\section*{The residual floor caused by hard locking}

An iterative eigensolver that freezes its accepted vectors passes their errors on to the vectors it computes later. We derive the part of the residual that arises in this way, find when it blocks convergence, and show how a diagonalisation that includes the frozen vectors removes it.

\subsection*{Premises and conventions}

Let $H$ be a Hermitian $n\times n$ matrix, and let all arithmetic be free of rounding error. A dagger denotes the conjugate transpose, and $\|\cdot\|$ is the Euclidean norm of a vector. For a matrix, $\|\cdot\|_2$ is the largest singular value, and the Frobenius norm $\|\cdot\|_F$ is the square root of the sum of the squared column norms. The Rayleigh quotient and the residual of a unit vector $x$ are
\begin{equation}
\theta = x^\dagger Hx, \qquad r = Hx-\theta x ,
\label{eq:res}
\end{equation}
so that $x^\dagger r=0$. The solver accepts the pair $(\theta,x)$ when $\|r\|\le\varepsilon$, where $\varepsilon$ is the tolerance. Expanding $x$ in eigenvectors of $H$ shows that $\|r\|$ is at least the distance from $\theta$ to the nearest eigenvalue, so an accepted $\theta$ lies within $\varepsilon$ of an eigenvalue.

Suppose that $k$ orthonormal vectors $q_1,\dots,q_k$ have been accepted, with $1\le k\le n-2$. Collect them as the columns of $Q$, and put their Rayleigh quotients into the real diagonal matrix $\Lambda=\mathrm{diag}(\lambda_1,\dots,\lambda_k)$. Their residuals $r_j$ are the columns of
\begin{equation}
R = HQ-Q\Lambda, \qquad Q^\dagger Q=I, \qquad \|r_j\|\le\varepsilon .
\label{eq:R}
\end{equation}

\emph{Hard locking} means that $Q$ is frozen, that it is left out of the subspace in which the solver diagonalises $H$, and that each new search vector is multiplied by the projector
\begin{equation}
P = I-QQ^\dagger .
\label{eq:P}
\end{equation}
Each later iterate $x$ therefore lies in the \emph{complement} of $Q$, the set of vectors with $Q^\dagger x=0$. We use no other property of the solver, so the results hold for Krylov and Davidson iterations alike, with any preconditioner.

\subsection*{Splitting the residual}

Take a unit vector $x$ in the complement and project its residual onto the locked vectors:
\begin{equation}
Q^\dagger r = Q^\dagger Hx-\theta\,Q^\dagger x
=(HQ)^\dagger x
=\Lambda Q^\dagger x+R^\dagger x
=R^\dagger x .
\label{eq:key}
\end{equation}
The second equality uses $H=H^\dagger$ and $Q^\dagger x=0$, the third inserts \eqref{eq:R}, and the last uses $Q^\dagger x=0$ again. Thus $x$ is orthogonal to $Q$, but its residual has the component $r_j^\dagger x$ along each locked vector $q_j$.

Let $B$ be the operator $PHP$ restricted to the complement. This is the operator that the locked solver sees. Since $Px=x$, we have $Pr=(B-\theta)x$. Applying $I=QQ^\dagger+P$ to $r$ gives
\begin{equation}
r = Qc+s, \qquad c=R^\dagger x, \qquad s=(B-\theta)x .
\label{eq:split}
\end{equation}
We call $Qc$ the locked part and $s$ the active part. They are orthogonal, and $\|Qc\|=\|c\|$ because the columns of $Q$ are orthonormal. By the theorem of Pythagoras,
\begin{equation}
\|r\|^2=\|c\|^2+\|s\|^2 .
\label{eq:pyth}
\end{equation}
As the iteration approaches an eigenvector of $B$, the active part tends to zero. That eigenvector is determined by $B$, which contains no information on the coupling $c$, so the convergence of $s$ does not force $c$ to vanish.

\subsection*{Size of the locked part}

Write $\rho=\|R\|_2$. A matrix and its conjugate transpose have the same nonzero singular values, and the sum of their squares is the squared Frobenius norm. Hence, for a unit vector $x$,
\begin{equation}
\|c\|\le\rho\le\|R\|_F
=\Bigl(\sum_{j=1}^{k}\|r_j\|^2\Bigr)^{1/2}\le\sqrt{k}\,\varepsilon .
\label{eq:upper}
\end{equation}
The directions of the locked residuals decide how much of this range is used. If they are mutually orthogonal, $R^\dagger R$ is diagonal with entries $\|r_j\|^2$, so $\rho\le\varepsilon$ and the locked part stays within the tolerance. If instead $r_j=\varepsilon x$ for each $j$, each entry of $c$ equals $\varepsilon$, and $\|c\|=\sqrt{k}\,\varepsilon$. The bound is then attained: errors that pass the test one by one add up to a residual that fails it for $k>1$.

\subsection*{Why the locked part is a floor}

Let $x_*$ be a unit eigenvector of $B$ with eigenvalue $\theta_*$, and let all other eigenvalues of $B$ lie at least $\delta>0$ away from $\theta_*$. At $x=x_*$ the active part is zero, and \eqref{eq:pyth} leaves the residual norm
\begin{equation}
f=\|R^\dagger x_*\| .
\label{eq:f}
\end{equation}
Because $c$ depends on $x$, another vector of the complement could have a smaller locked part at the price of a nonzero active part. To limit this trade, take any unit $x$ in the complement with $|\theta-\theta_*|\le\delta/2$, and write
\begin{equation}
x=\gamma x_*+v, \qquad x_*^\dagger v=0, \qquad
\sigma=\|v\|, \qquad |\gamma|=\sqrt{1-\sigma^2} .
\label{eq:dec}
\end{equation}
The vector $v$ is a combination of eigenvectors of $B$ whose eigenvalues are at least $\delta/2$ away from $\theta$. The vectors $(B-\theta)v$ and $(B-\theta)x_*$ are orthogonal, so
\begin{equation}
\|s\|\ge\|(B-\theta)v\|\ge\tfrac12\,\delta\,\sigma .
\label{eq:slow}
\end{equation}
For the locked part, the triangle inequality together with $\sqrt{1-\sigma^2}\ge1-\sigma$ and $f\le\rho$ gives
\begin{equation}
\|c\|\ge|\gamma|f-\rho\sigma\ge f-2\rho\sigma .
\label{eq:clow}
\end{equation}
Eliminate $\sigma$ with \eqref{eq:slow}, then apply the Cauchy--Schwarz inequality and \eqref{eq:pyth}:
\begin{equation}
f\le\|c\|+\frac{4\rho}{\delta}\,\|s\|
\le\sqrt{1+\frac{16\rho^2}{\delta^2}}\;\|r\| .
\label{eq:cs}
\end{equation}
The residual floor follows:
\begin{equation}
\|r\|\ge f_{\mathrm{low}}=\frac{f}{\sqrt{1+16\rho^2/\delta^2}} .
\label{eq:floor}
\end{equation}
If $f_{\mathrm{low}}>\varepsilon$, no vector of the complement with its Rayleigh quotient within $\delta/2$ of $\theta_*$ passes the test. More iterations, a larger search space or a different preconditioner cannot change this, because each of them supplies vectors of the same complement.

\subsection*{Removing the locked part}

The Rayleigh--Ritz procedure diagonalises $H$ within a chosen subspace. Choose the span of the locked vectors and $x$, with the orthonormal basis $V=[Q,\,x]$. By \eqref{eq:R} and \eqref{eq:key} the projected matrix is
\begin{equation}
M=V^\dagger HV=
\begin{pmatrix} A & c\\ c^\dagger & \theta\end{pmatrix},
\qquad A=Q^\dagger HQ=\Lambda+Q^\dagger R .
\label{eq:M}
\end{equation}
The locked part of the residual now appears as the off-diagonal block $c$, which the diagonalisation takes into account.

Let $\Pi=I-VV^\dagger=P-xx^\dagger$ be the projector onto the complement of $V$. Since $\Pi Q=0$, we have $\Pi HQ=\Pi R$. Since $\Pi x=0$ and $x^\dagger r=0$, we have $\Pi Hx=\Pi r=s$. Therefore
\begin{equation}
HV-VM=\Pi HV=[R_\perp,\,s], \qquad R_\perp=\Pi R .
\label{eq:block}
\end{equation}
Let $z$ be a unit eigenvector of $M$ with eigenvalue $\mu$, and denote its first $k$ entries by $u$ and its last entry by $\zeta$. The Ritz vector $y=Vz$ has unit norm and Rayleigh quotient $\mu$, the Ritz value. Multiplying \eqref{eq:block} by $z$ gives its residual:
\begin{equation}
\tilde r=Hy-\mu y=R_\perp u+\zeta s, \qquad V^\dagger\tilde r=0 .
\label{eq:new}
\end{equation}
In particular $Q^\dagger\tilde r=0$, so the component along the locked vectors is gone. In its place stands $R_\perp u$, the outside error of the locked vectors weighted by their admixture to $y$.

To bound this term, assume that the new root lies above the locked ones: $g=\theta-\lambda_{\max}(A)>0$, where $\lambda_{\max}(A)$ is the largest eigenvalue of $A$. Take for $\mu$ the largest eigenvalue of $M$. By the Rayleigh principle it is at least the diagonal entry $\theta$, so the eigenvalues of $\mu I-A$ are at least $g$. The first $k$ rows of $Mz=\mu z$ read $Au+\zeta c=\mu u$, and with $|\zeta|\le1$ they give
\begin{equation}
u=\zeta\,(\mu I-A)^{-1}c, \qquad \|u\|\le\frac{\|c\|}{g} .
\label{eq:u}
\end{equation}
A projector does not increase a norm, so $\|R_\perp\|_2\le\rho$. Combining \eqref{eq:new}, \eqref{eq:u} and \eqref{eq:upper},
\begin{equation}
\|\tilde r\|\le\|s\|+\frac{\|R_\perp\|_2\,\|c\|}{g}
\le\|s\|+\frac{k\varepsilon^2}{g} .
\label{eq:after}
\end{equation}
At fixed $g$, the bound on the contribution of the locked vectors has changed from first to second order in $\varepsilon$. If $g>k\varepsilon$, the new Ritz vector passes the test as soon as $\|s\|\le\varepsilon-k\varepsilon^2/g$.

\subsection*{Effect on the locked vectors, and a stopping rule}

The diagonalisation also rotates the locked vectors. The eigenvectors of $M$ form a unitary matrix, and multiplying \eqref{eq:block} by it preserves the Frobenius norm. The squared norms of the $k+1$ new residuals $\tilde r_m$ therefore add up to $\|R_\perp\|_F^2+\|s\|^2$. Splitting $R$ with $I=QQ^\dagger+xx^\dagger+\Pi$ gives
\begin{equation}
\|R\|_F^2=\|Q^\dagger R\|_F^2+\|c\|^2+\|R_\perp\|_F^2 ,
\label{eq:frob}
\end{equation}
and with \eqref{eq:pyth} we obtain
\begin{equation}
\sum_{m=1}^{k+1}\|\tilde r_m\|^2
=\|R\|_F^2+\|r\|^2-\|Q^\dagger R\|_F^2-2\|c\|^2 .
\label{eq:sum}
\end{equation}
The first two terms on the right are the same sum before the step, so the total falls by at least $2\|c\|^2$. This statement limits the sum and does not place each term below $\varepsilon^2$.

These results lead to a stopping rule with three steps. First, monitor $\|s\|$ and $\|c\|$ separately; by \eqref{eq:key}, $c$ costs $k$ inner products. Second, when $\|s\|$ is below the tolerance and $\|r\|$ is not, diagonalise $M$. Third, test all $k+1$ Ritz vectors and return those that fail to the active search space. If $HQ$ and $Hx$ are stored, the step needs no new product with $H$. Forming $M$ and rotating $V$ and $HV$ take $O(nk^2)$ operations, and the dense diagonalisation takes $O(k^3)$.

\subsection*{Numerical illustration: 100 TDDFT roots of a model cluster}

Consider the lowest 100 excitations of a model semiconductor cluster in time-dependent density functional theory (TDDFT). We use the Tamm--Dancoff approximation with a frequency-independent kernel, so the excitation energies are the eigenvalues of a Hermitian matrix. The tolerance is $\varepsilon=0.1$~meV, and $k=99$ roots are locked. The spectrum and the couplings below are assumed, and the results belong to this model.

The model has 101 basis states: the locked vectors, the wanted vector $x_*$, and one higher state $w$. With $\mathbf 1$ the column of $k$ ones, its matrix in this basis is
\begin{equation}
H=\begin{pmatrix}
\Lambda & a\mathbf 1 & b\mathbf 1\\
a\mathbf 1^{T} & \theta_* & 0\\
b\mathbf 1^{T} & 0 & \theta_*+\Delta
\end{pmatrix},
\qquad \lambda_j=\lambda_1+(j-1)\Delta, \qquad \theta_*=\lambda_1+k\Delta .
\label{eq:model}
\end{equation}
We assume $\lambda_1=2$~eV and a spacing $\Delta=10$~meV, so that $\theta_*=2.99$~eV. The couplings are $a=\eta\varepsilon$ and $b=\sqrt{1-\eta^2}\,\varepsilon$, with an assumed $\eta=0.6$. Each locked residual is then $r_j=ax_*+bw$, of norm $\varepsilon$, and the matrix shows that $A=\Lambda$ and $\delta=g=\Delta$ at $x=x_*$.

The off-diagonal part of $H$ has the norm $\rho=\sqrt{k}\,\varepsilon=0.995$~meV. By Weyl's inequality, each ordered eigenvalue of $H$ lies within $\rho$ of the corresponding diagonal entry. Since $\rho<\Delta/2$, the energy $\theta_*$ identifies root number 100.

\paragraph{With hard locking.}
At $x_*$ we have $c=a\mathbf 1$, so the iteration in the complement converges to the residual norm
\begin{equation}
f=\sqrt{k}\,a=0.597\ \mathrm{meV},
\label{eq:fnum}
\end{equation}
which is 5.97 times the tolerance. The floor \eqref{eq:floor} is $f_{\mathrm{low}}=0.555$~meV, also above the tolerance. As a check, put $x=x_*\cos\varphi+w\sin\varphi$, for which $|\theta-\theta_*|\le\delta/2$ corresponds to $|\varphi|\le\pi/4$. Equation \eqref{eq:pyth} becomes
\begin{equation}
\|r\|^2=k\,(a\cos\varphi+b\sin\varphi)^2+\Delta^2\sin^2\varphi\,\cos^2\varphi ,
\label{eq:phi}
\end{equation}
and the smallest $\|r\|$ on this interval is 0.595~meV, between $f_{\mathrm{low}}$ and $f$. Reducing $\varepsilon$ at fixed $\eta$ does not end the stall, because $f/\varepsilon=\eta\sqrt{k}$ is unchanged and $f_{\mathrm{low}}$ moves towards $f$.

\paragraph{After Rayleigh--Ritz on $[Q,\,x_*]$.}
Equation \eqref{eq:u} gives $u_j=a\zeta/(\mu-\lambda_j)$. The last row of $Mz=\mu z$ and the normalisation of $z$, with $\zeta>0$, then give
\begin{equation}
\mu-\theta_*=\sum_{j=1}^{k}\frac{a^2}{\mu-\lambda_j},
\qquad
\zeta=\Bigl[1+\sum_{j=1}^{k}\frac{a^2}{(\mu-\lambda_j)^2}\Bigr]^{-1/2} .
\label{eq:sec}
\end{equation}
The largest solution lies 0.00186~meV above $\theta_*$. Here $s=0$ and $R_\perp=b\,w\mathbf 1^{T}$, so \eqref{eq:new} yields
\begin{equation}
\|\tilde r\|=b\,|\mathbf 1^{T}u|=\frac{b}{a}\,\zeta\,(\mu-\theta_*)
=0.00248\ \mathrm{meV} .
\label{eq:rnum}
\end{equation}
This respects the first bound in \eqref{eq:after}, $kab/\Delta=0.0475$~meV, and is smaller than $f$ by a factor of 240.

It remains to test the $k$ rotated vectors. The off-diagonal part of $M$ has norm $f$, so by Weyl's inequality all eigenvalues of $M$ other than the $m$th are at least $\Delta-f$ away from $\lambda_m$. The $m$th coordinate vector $e_m$ satisfies $\|(M-\lambda_m I)e_m\|=a$. Expanding $e_m$ in eigenvectors of $M$ shows that the sine of its angle to the $m$th eigenvector is at most $a/(\Delta-f)$. In that eigenvector $|u_m|\le1$, and the other $k-1$ entries of $u$ have a norm no larger than this sine. The Cauchy--Schwarz inequality gives, for $m\le k$,
\begin{equation}
\|\tilde r_m\|=b\,|\mathbf 1^{T}u|
\le b\Bigl(1+\frac{\sqrt{k-1}\,a}{\Delta-f}\Bigr)
=0.0851\ \mathrm{meV} .
\label{eq:others}
\end{equation}
Both \eqref{eq:rnum} and \eqref{eq:others} lie below the tolerance of 0.1~meV, so after one Rayleigh--Ritz step all 100 roots of the model pass the test.

The residual norm is plotted against the number of roots $k+1$ at fixed $\varepsilon=0.1$~meV, $\Delta=10$~meV and $\eta=0.6$. With hard locking, $f$ grows as $\sqrt{k}$ and exceeds the tolerance once $k>1/\eta^2=2.78$, and the floor $f_{\mathrm{low}}$ follows just below it. After the Rayleigh--Ritz step, the bound $kab/\Delta$ on $\|\tilde r\|$ for the new vector and the bound \eqref{eq:others} on $\|\tilde r_m\|$ for the rotated locked vectors both stay below the tolerance over the whole range.

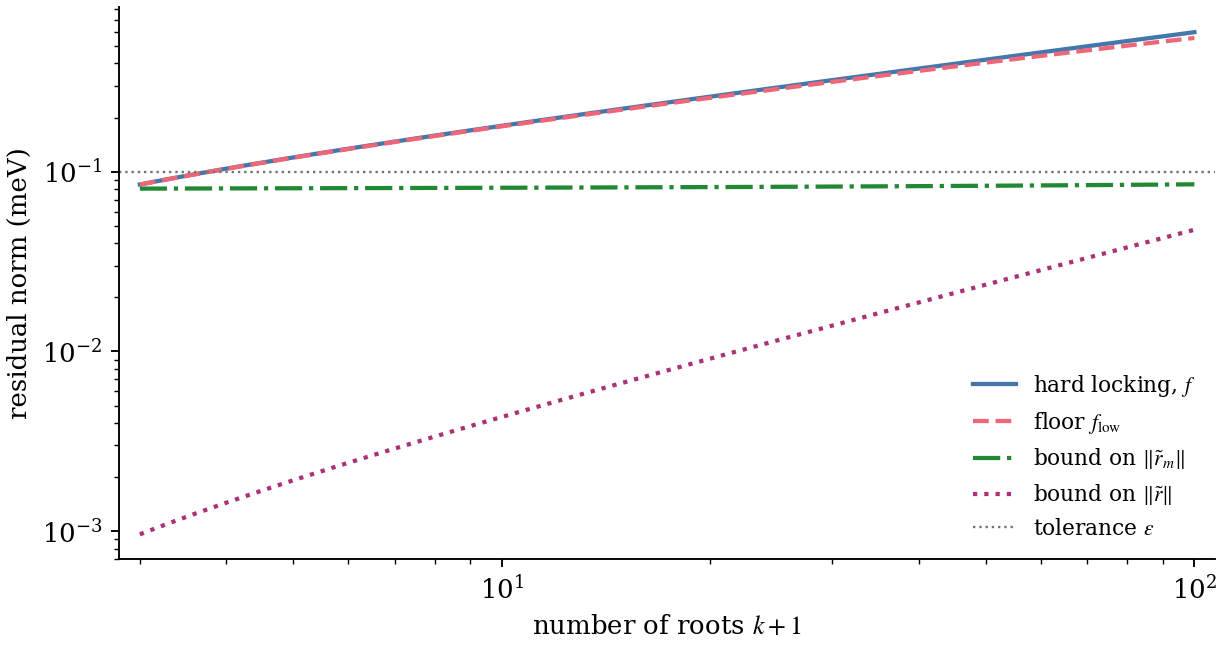

